**Leila:** So these are the three X-ray absorption lines of a free Ti⁴⁺ ion, 2p⁶3d⁰ → 2p⁵3d¹, in a model with round parameters. I'd say the map makes intensities redundant. Measure the spacing between lines 1 and 3, and the strength of line 1 follows.

**Mateo:** I'd say the strength carries its own information. It's the share of the total absorption that goes into line 1, so you get it from peak areas, whereas the spacing comes from peak positions.

**Leila:** Different measurements, but the same two integrals behind both.

**Mateo:** Then stay on the red dashed line marked 9 and walk to the right. Watch which black lines you cross.

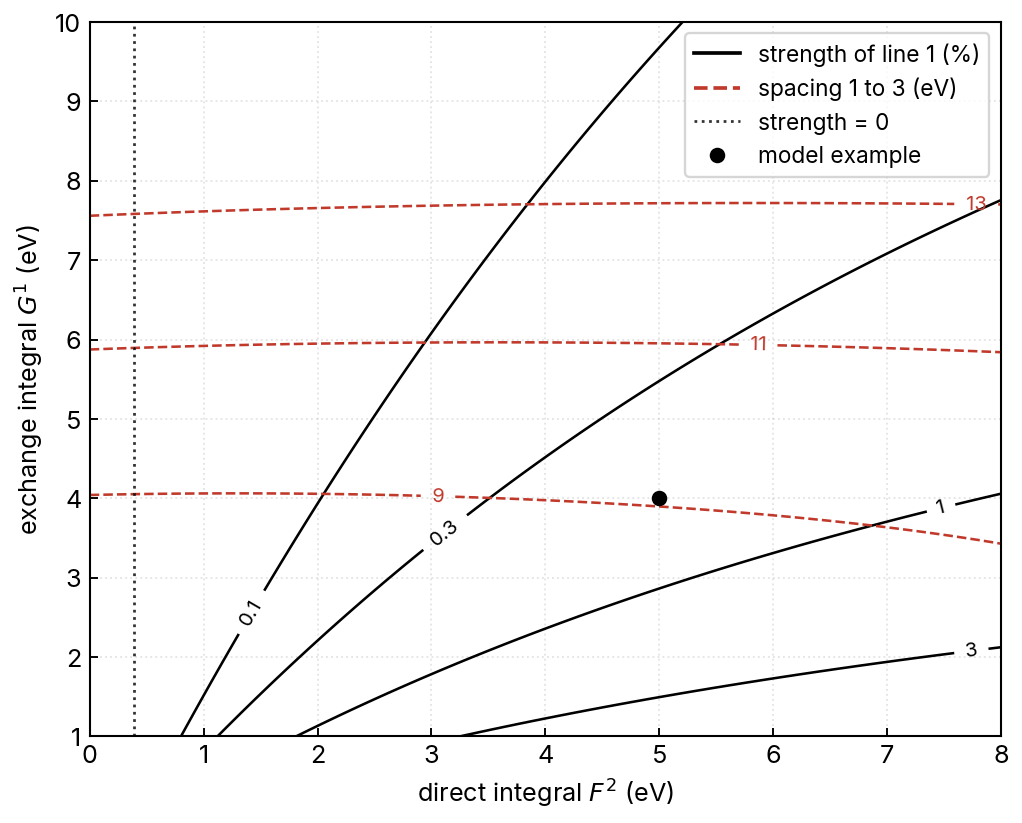

**Leila:** First 0.1, then 0.3, then 1. The strength grows tenfold and the spacing hasn't moved. All right, it isn't redundant.

**Mateo:** And your height has hardly changed. The spacing mostly reports $G^1$, because exchange raises only the singlet, the one state light can reach directly.

**Leila:** And line 1?

**Mateo:** It's mostly a triplet, and borrows its strength from the singlet along two paths that oppose each other. On the dotted line they cancel completely. As you raise $F^2$ from there, the cancellation gets weaker and more strength comes through.

**Leila:** So position gives me $G^1$, and area then gives me $F^2$. But such a weak peak will have a poor area.

**Mateo:** Read $F^2$ where your red line meets 0.1, and again where it meets 1. What's the ratio?

**Leila:** About 3.4, for a factor of ten in strength. So the strength goes roughly as the square of $F^2$.

**Mateo:** Then a 20 % error in the area costs you only about 10 % in $F^2$.

**Leila:** For any titanium compound?

**Mateo:** No. There a crystal field or covalency would mix in further states. And for the free ion, this map was drawn with round values for the two spin-orbit constants. Redraw it with the ion's own, and the point where your measured spacing and strength meet is the model's pair of integrals.